# Strain fluctuations and elastic compliance (Parrinello–Rahman formula)

## 1. Result and conventions

A periodic cell holds $N$ atoms under hydrostatic pressure $p$. Its shape and volume fluctuate. The claim, to leading order in $1/N$:

$$\langle \delta e_{ij}\,\delta e_{kl}\rangle=\frac{k_BT}{V}\,S_{ijkl},\qquad \langle \delta V^2\rangle=\frac{k_BT\,V}{B}.$$

- Fixed temperature: $S_{ijkl}$ and $B$ are isothermal.
- Fixed enthalpy: $S_{ijkl}$ and $B$ are adiabatic, and $T$ is the temperature belonging to that enthalpy.

**Strain.** The cell edges are the columns of a matrix $h=(1+e)h_0$. The reference $h_0$ is the equilibrium cell at pressure $p$, with volume $V_0$. Rotations are removed by taking $e$ symmetric. Fluctuations are $\delta e=e-\langle e\rangle$. Repeated indices are summed. In final formulas $V$ stands for $V_0$ or $\langle V\rangle$, which agree to leading order.

**Stress.** The Cauchy stress $\sigma_{ij}$ is positive in tension. The extra stress beyond the pressure is $\tau_{ij}=\sigma_{ij}+p\,\delta_{ij}$. The stress–strain coefficients $c_{ijkl}$ and their inverse are defined by

$$\tau_{ij}=c_{ijkl}\,e_{kl},\qquad e_{ij}=S_{ijkl}\,\tau_{kl}$$

to first order, with $S_{ijkl}$ symmetric in $ij$ and in $kl$.

**Potential.** In a slow isothermal deformation the free energy changes by $dF=V\sigma_{ij}D_{ij}$, where $D$ is the symmetric part of $de\,(1+e)^{-1}$. Since $V D_{ii}=dV$,

$$d(F+pV)=V\tau_{ij}D_{ij}=V_0\,\tau_{ij}\,de_{ij}+O(e^2)\,de .$$

The last step uses that $\tau$ is itself of first order in $e$. Hence $G(e)=F(e)+pV(e)$ has the expansion

$$G(e)=G(0)+\tfrac12V_0\,c^{T}_{ijkl}\,e_{ij}e_{kl}+O(e^3). \tag{1}$$

At constant entropy the same steps, with the energy $E$ in place of $F$, give

$$E+pV=\text{const}+\tfrac12V_0\,c^{\Sigma}_{ijkl}\,e_{ij}e_{kl}+O(e^3). \tag{2}$$

Superscripts $T$ and $\Sigma$ mean isothermal and adiabatic; $\Sigma$ is the entropy.

**Which tensor under pressure.** Let $\bar C_{ijkl}$ be the second-order coefficients of $F/V_0$ in the Lagrangian strain $\eta=e+\tfrac12e^2$:

$$F=F(0)+V_0\left(-p\,\eta_{ii}+\tfrac12\bar C_{ijkl}\eta_{ij}\eta_{kl}\right)+O(\eta^3).$$

The volume is

$$V=V_0\det(1+e)=V_0\left[1+e_{ii}+\tfrac12(e_{ii})^2-\tfrac12e_{ij}e_{ij}\right]+O(e^3).$$

Adding $pV$ cancels the linear terms. The quadratic terms give

$$c_{ijkl}=\bar C_{ijkl}+p\left(\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\right).$$

So at $p\neq0$ the fluctuations yield the inverse of $c$, not of $\bar C$. At $p=0$ the two tensors coincide.

**Six-vector form.** Put

$$\varepsilon=(e_{11},e_{22},e_{33},2e_{23},2e_{13},2e_{12}).$$

Then $c_{ijkl}e_{ij}e_{kl}=\varepsilon_a c_{ab}\varepsilon_b$ with a $6\times6$ matrix $c_{ab}$, and its inverse is $s_{ab}$. The factors of 2 matter: $S_{1111}=s_{11}$, $S_{1122}=s_{12}$, but $S_{2323}=s_{44}/4$.

## 2. Route A: the shape of the strain distribution

The idea is to write the probability of a strain, expand its exponent to second order, and integrate.

### A1. Fixed temperature

For each fixed cell, sum over all atomic states. This gives $e^{-F(e)/k_BT}$. The pressure contributes $e^{-pV(e)/k_BT}$. The strain density is therefore

$$w(e)\propto J(e)\,e^{-G(e)/k_BT}.$$

The smooth factor $J(e)$ comes from the choice of cell variables and cell momenta. It does not grow with $N$.

*Size of terms.* $G$ is extensive, $G=N\,g(e)$. Put $e=N^{-1/2}y$.

- The quadratic term of $G$ becomes independent of $N$.
- The cubic term and the slope of $\ln J$ are of order $N^{-1/2}$ and odd in $y$. They shift $\langle y\rangle$ by order $N^{-1/2}$, and change the covariance of $y$ at second order, that is by order $1/N$.
- The quartic term and the curvature of $\ln J$ are of order $1/N$.

To leading order the density is therefore

$$w(\varepsilon)\propto\exp\left(-\frac{V}{2k_BT}\,\varepsilon_a c^T_{ab}\varepsilon_b\right).$$

*Covariance.* Let $c^T$ be positive definite, so that the density vanishes at large $\varepsilon$. Integrate by parts:

$$\int \varepsilon_a\,\frac{\partial w}{\partial\varepsilon_b}\,d^6\varepsilon=-\delta_{ab}\int w\,d^6\varepsilon .$$

The derivative is $\partial w/\partial\varepsilon_b=-(V/k_BT)\,c^T_{bd}\,\varepsilon_d\,w$. Thus

$$\frac{V}{k_BT}\,c^T_{bd}\,\langle\varepsilon_a\varepsilon_d\rangle=\delta_{ab}
\quad\Longrightarrow\quad
\langle\varepsilon_a\varepsilon_b\rangle=\frac{k_BT}{V}\,s^T_{ab}.$$

Each shear component of $\varepsilon$ carries a factor 2 relative to $e$, and $s_{ab}$ carries the same factors relative to $S_{ijkl}$. In tensor form,

$$\langle\delta e_{ij}\,\delta e_{kl}\rangle_T=\frac{k_BT}{V}\,S^T_{ijkl}. \tag{3}$$

### A2. Fixed enthalpy

Now $\mathcal H=E+pV$ is fixed. When the strain is $e$, the atoms have energy $\mathcal H-pV(e)$. The number of states at that energy is $e^{\Sigma/k_B}$ up to factors that do not grow exponentially with $N$. So

$$w(e)\propto J(e)\,e^{Y(e)/k_B},\qquad Y(e)=\Sigma\big(\mathcal H-pV(e),\,e\big).$$

To expand $Y$, define $\phi(\Sigma,e)=E(\Sigma,e)+pV(e)$. The constraint reads

$$\phi\big(Y(e),e\big)=\mathcal H\quad\text{for every } e.$$

Write a subscript $a$ for $\partial/\partial\varepsilon_a$. Differentiating once, with $\partial E/\partial\Sigma=T$,

$$T\,Y_a+\phi_a=0 .$$

At $e=0$ equation (2) gives $\phi_a=0$, so $Y_a=0$. Differentiate again. Every extra term contains a factor $Y_a$ or $Y_b$ and vanishes at $e=0$. What remains is

$$T\,Y_{ab}+\phi_{ab}=0\quad\Longrightarrow\quad Y_{ab}=-\frac{V}{T}\,c^{\Sigma}_{ab}.$$

The density is again Gaussian to leading order, with $c^\Sigma$ in place of $c^T$. The integration by parts of A1 applies unchanged:

$$\langle\delta e_{ij}\,\delta e_{kl}\rangle_{\mathcal H}=\frac{k_BT}{V}\,S^{\Sigma}_{ijkl}. \tag{4}$$

The adiabatic tensor appears because the entropy is stationary at the equilibrium strain. Its second derivative is therefore governed by the surface of $E+pV$ at constant entropy.

## 3. Route B: response to a small extra stress

The idea is to load the cell slightly, differentiate the mean strain with respect to the load, and recognise a covariance. No expansion of $G$ and no Gaussian integral is needed.

### B1. Fixed temperature

Add the load energy $-V_0\tau_{ij}e_{ij}$ with a constant symmetric $\tau$. The phase-space weight becomes

$$\exp\left(-\frac{\mathcal H-V_0\tau_{ij}e_{ij}}{k_BT}\right),$$

with normalising integral $Z(T,\tau)$.

*Meaning of $\tau$.* In a change $de$ the load does work $V_0\tau_{ij}de_{ij}$. By section 1, an extra Cauchy stress of the same components does this work up to terms of order $\tau e$. For the macroscopic response near $\tau=0$ the two stresses therefore agree to first order.

*Differentiate.* The mean strain is

$$\langle e_{ij}\rangle=\frac{\int e_{ij}\,e^{-(\mathcal H-V_0\tau_{mn}e_{mn})/k_BT}}{\int e^{-(\mathcal H-V_0\tau_{mn}e_{mn})/k_BT}} .$$

A change $d\tau$ acts on numerator and denominator:

$$d\langle e_{ij}\rangle=\frac{V_0}{k_BT}\Big(\langle e_{ij}e_{kl}\rangle-\langle e_{ij}\rangle\langle e_{kl}\rangle\Big)d\tau_{kl}.$$

By definition $d\langle e_{ij}\rangle=S^T_{ijkl}\,d\tau_{kl}$ at constant $T$. This holds for every symmetric $d\tau$, and both coefficient tensors are symmetric in $kl$. Comparing them at $\tau=0$ gives equation (3) again.

### B2. Fixed enthalpy

The fixed-temperature ensemble is a mixture of fixed-enthalpy ensembles. Separate the spread inside each member from the spread between members.

*Temperature derivatives.* At $\tau=0$ the weight is $e^{-\mathcal H/k_BT}$. For any phase-space quantity $A$ without explicit dependence on $T$,

$$\frac{d\langle A\rangle}{dT}=\frac{\langle\delta A\,\delta\mathcal H\rangle}{k_BT^2}.$$

Take $A=e_{ij}$ and $A=\mathcal H$ in turn. With thermal expansion $\alpha_{ij}=d\langle e_{ij}\rangle/dT$ and heat capacity $C_p=d\langle\mathcal H\rangle/dT$ of the whole cell,

$$\langle\delta e_{ij}\,\delta\mathcal H\rangle=k_BT^2\alpha_{ij},\qquad \langle\delta\mathcal H^2\rangle=k_BT^2C_p .$$

*Splitting the covariance.* Let $m_{ij}(\mathcal H)$ be the mean strain at fixed $\mathcal H$. The law of total covariance reads

$$\langle\delta e_{ij}\,\delta e_{kl}\rangle_T=\overline{\langle\delta e_{ij}\,\delta e_{kl}\rangle_{\mathcal H}}+\langle\delta m_{ij}\,\delta m_{kl}\rangle_T ,$$

where the bar averages over $\mathcal H$. Since $\mathcal H/N$ spreads by order $N^{-1/2}$, smooth functions of $\mathcal H/N$ may be treated as follows to leading order:

- The barred average equals its value at the mean enthalpy.
- $m_{ij}$ is linear, $\delta m_{ij}=b_{ij}\,\delta\mathcal H$.

The slope follows from $\langle\delta e_{ij}\,\delta\mathcal H\rangle=\langle\delta m_{ij}\,\delta\mathcal H\rangle=b_{ij}\langle\delta\mathcal H^2\rangle$, so $b_{ij}=\alpha_{ij}/C_p$. Therefore

$$\langle\delta e_{ij}\,\delta e_{kl}\rangle_{\mathcal H}=\frac{k_BT}{V}S^T_{ijkl}-\frac{k_BT^2}{C_p}\,\alpha_{ij}\alpha_{kl}. \tag{5}$$

*Thermodynamics.* The potential $\tilde G(T,\tau)=-k_BT\ln Z$ obeys

$$d\tilde G=-\Sigma\,dT-V\langle e_{ij}\rangle\,d\tau_{ij}.$$

Equality of mixed derivatives gives $(\partial\Sigma/\partial\tau_{ij})_T=V\alpha_{ij}$. Near $\tau=0$,

$$d\Sigma=V\alpha_{kl}\,d\tau_{kl}+\frac{C_p}{T}\,dT,\qquad d\langle e_{ij}\rangle=S^T_{ijkl}\,d\tau_{kl}+\alpha_{ij}\,dT .$$

Set $d\Sigma=0$. Then $dT=-(TV/C_p)\,\alpha_{kl}\,d\tau_{kl}$, and

$$S^\Sigma_{ijkl}=S^T_{ijkl}-\frac{TV}{C_p}\,\alpha_{ij}\alpha_{kl}. \tag{6}$$

Multiplied by $k_BT/V$, the right side of (6) is the right side of (5). Equation (4) follows.

## 4. The trace: volume fluctuations

To first order $\delta V=V\,\delta e_{ii}$. Contracting (3) or (4),

$$\langle\delta V^2\rangle=V^2\,\langle\delta e_{ii}\,\delta e_{kk}\rangle=k_BT\,V\,S_{iikk}.$$

A pressure rise $dp$ is the extra stress $d\tau_{kl}=-dp\,\delta_{kl}$. It gives $dV/V=-S_{iikk}\,dp$. With $1/B=-(1/V)\,dV/dp$, this means $S_{iikk}=1/B$, so

$$\langle\delta V^2\rangle=\frac{k_BT\,V}{B}.$$

The modulus is $B_T$ at fixed temperature and $B_\Sigma$ at fixed enthalpy.

## 5. What each route assumes

**Both routes**

- Equilibrium statistics, with the cell treated as a classical variable.
- Hydrostatic mean stress, and rotations removed.
- One mechanically stable phase, with fluctuations about one equilibrium cell.
- Large $N$ wherever $V_0$ and $\langle V\rangle$, or load and Cauchy stress, are interchanged.

**Route A**

- $G(e)$, or $Y(e)$ at fixed enthalpy, is extensive and smooth enough to expand about $e=0$.
- $c_{ab}$ is positive definite, so the Gaussian integral converges.
- $\ln J$ does not grow with $N$.
- In return it delivers the whole leading-order distribution, not just its second moments.

**Route B**

- The integrals converge for small loads of either sign, and may be differentiated under the integral sign.
- At fixed temperature the distribution need not be Gaussian. The covariance equals $k_BT/V_0$ times the slope of the mean strain against the load $\tau$, for any $N$.
- At fixed enthalpy, $m_{ij}$ and the fixed-enthalpy covariance are smooth functions of $\mathcal H/N$, and $N$ is large.
- It delivers second moments, and the explicit difference between the two ensembles.

## 6. Check on a solvable cell

Take one strain $x$, static energy $\tfrac12Kx^2$, load energy $Lx$, and $n$ classical harmonic modes with frequencies proportional to $e^{-\gamma x}$.

**Fixed temperature.** Integrating over the modes gives a factor $e^{n\gamma x}$. The exponent of the strain density is

$$n\gamma x-\frac{Lx+\frac12Kx^2}{k_BT}.$$

It is stationary at $x=0$ if $L=n\gamma k_BT$. The variance is $k_BT/K$.

**Fixed enthalpy, route A.** The modes share the energy $\mathcal H-Lx-\tfrac12Kx^2$. For large $n$ the exponent is

$$n\ln\left(\mathcal H-Lx-\tfrac12Kx^2\right)+n\gamma x,\qquad \mathcal H=nk_BT .$$

Its second derivative at $x=0$ is $-(K+nk_BT\gamma^2)/k_BT$. Hence

$$\langle\delta x^2\rangle_{\mathcal H}=\frac{k_BT}{K+nk_BT\gamma^2}.$$

How closely does the fixed-enthalpy density follow its Gaussian limit when $n$ is finite? The plot shows the exponential of the exponent above for $n=$ 20 and $n=$ 200, with $K=nk_BT\gamma^2$ held fixed in this ratio and the strain in units of $x_0=\sqrt{k_BT/(K+nk_BT\gamma^2)}$. The smaller $n$ gives a visibly lopsided curve, higher than the Gaussian at negative $x$ and lower at positive $x$, while the larger $n$ nearly follows the Gaussian.

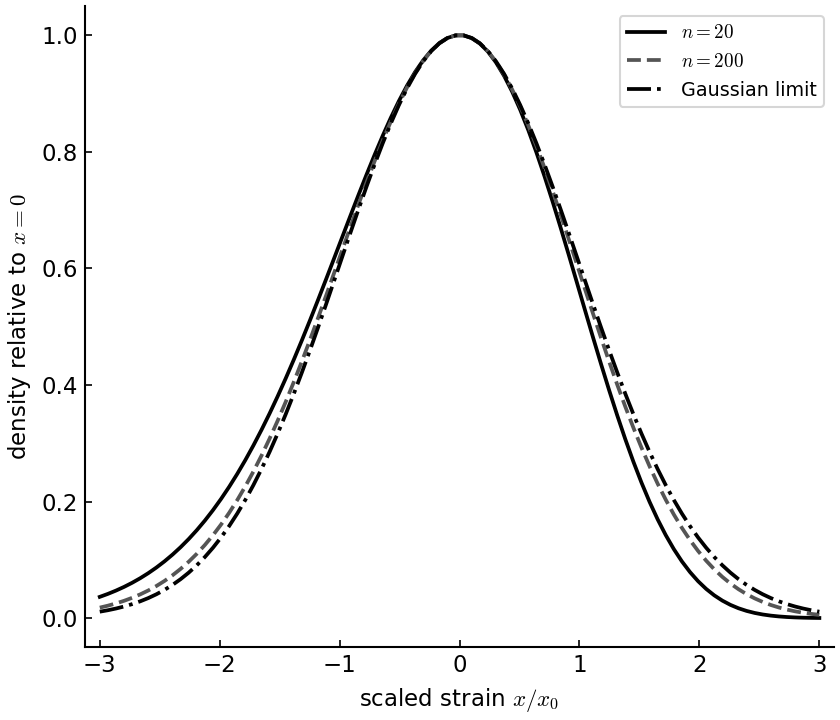

**Fixed enthalpy, route B.** At fixed load the mean strain is $(n\gamma k_BT-L)/K$, so $\alpha=nk_B\gamma/K$. The heat capacity is $C_p=nk_B+L\alpha=nk_B+n^2k_B^2T\gamma^2/K$. Then

$$\frac{k_BT}{K}-\frac{k_BT^2\alpha^2}{C_p}=\frac{k_BT}{K+nk_BT\gamma^2}.$$

The routes agree.

## 7. A nickel model cell

**Cubic compliances.** For cubic symmetry, inverting $c_{ab}$ gives

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{44}=\frac1{C_{44}}.$$

The trace is $3s_{11}+6s_{12}=3/(C_{11}+2C_{12})=1/B$.

**Input.** The cell has 500 atoms in the fcc structure at 300 K and $p=0$. With 4 atoms per cubic unit cell and an assumed lattice parameter $a=$ 3.5 Å, $V=Na^3/4=$ 5.36 nm³. The compiled room-temperature constants (Blaschke) are $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa. They are assumed here to be the isothermal constants of the model cell.

**Fixed temperature.** The scale is $k_BT/V=$ 0.773 MPa, and $B_T=$ 186 GPa.

| Quantity | Formula | Value |
|---|---|---|
| rms $\delta e_{11}$ | $\sqrt{k_BT\,s_{11}/V}$ | 0.00245 |
| rms $\delta e_{23}$ | $\sqrt{k_BT/(4VC_{44})}$ | 0.00125 |
| correlation of $e_{11}$ and $e_{22}$ | $s_{12}/s_{11}$ | −0.384 |
| rms $\delta V/V$ | $\sqrt{k_BT/(VB_T)}$ | 0.00204 |
| rms $\delta V$ | $\sqrt{k_BTV/B_T}$ | 0.0109 nm³ |

The negative correlation means that a stretch along one cube axis tends to accompany a contraction along another.

**Fixed enthalpy.** Cubic symmetry gives $\alpha_{ij}=\alpha_L\delta_{ij}$. Equation (6) then contracts to

$$\frac1{B_\Sigma}=\frac1{B_T}-\frac{9\alpha_L^2\,TV}{C_p}.$$

The compiled linear expansion (Kaye and Laby Online, 293 K) is $\alpha_L=$ 13.4 ppm/K, used here at the cell temperature. With an assumed heat capacity of 3 $k_B$ per atom, $B_\Sigma=$ 190 GPa. The rms $\delta V/V$ falls to 0.00201. The shear $e_{23}$ and the difference $e_{11}-e_{22}$ keep their variances, because $\alpha_{23}=0$ and $\alpha_{11}=\alpha_{22}$.

**Reading constants back.** From sampled strains at $p=0$,

$$C_{44}=\frac{k_BT}{4V\langle\delta e_{23}^2\rangle},\qquad C_{11}-C_{12}=\frac{2k_BT}{V\langle(\delta e_{11}-\delta e_{22})^2\rangle}.$$

For a Gaussian variable of known mean and variance $v$, the squared deviation from the mean has variance $3v^2-v^2=2v^2$. An average over $M$ independent samples therefore has relative standard error $\sqrt{2/M}$. A standard error of 1 % in $\langle\delta e_{23}^2\rangle$ requires $M=$ 2.00 × 10⁴ independent samples.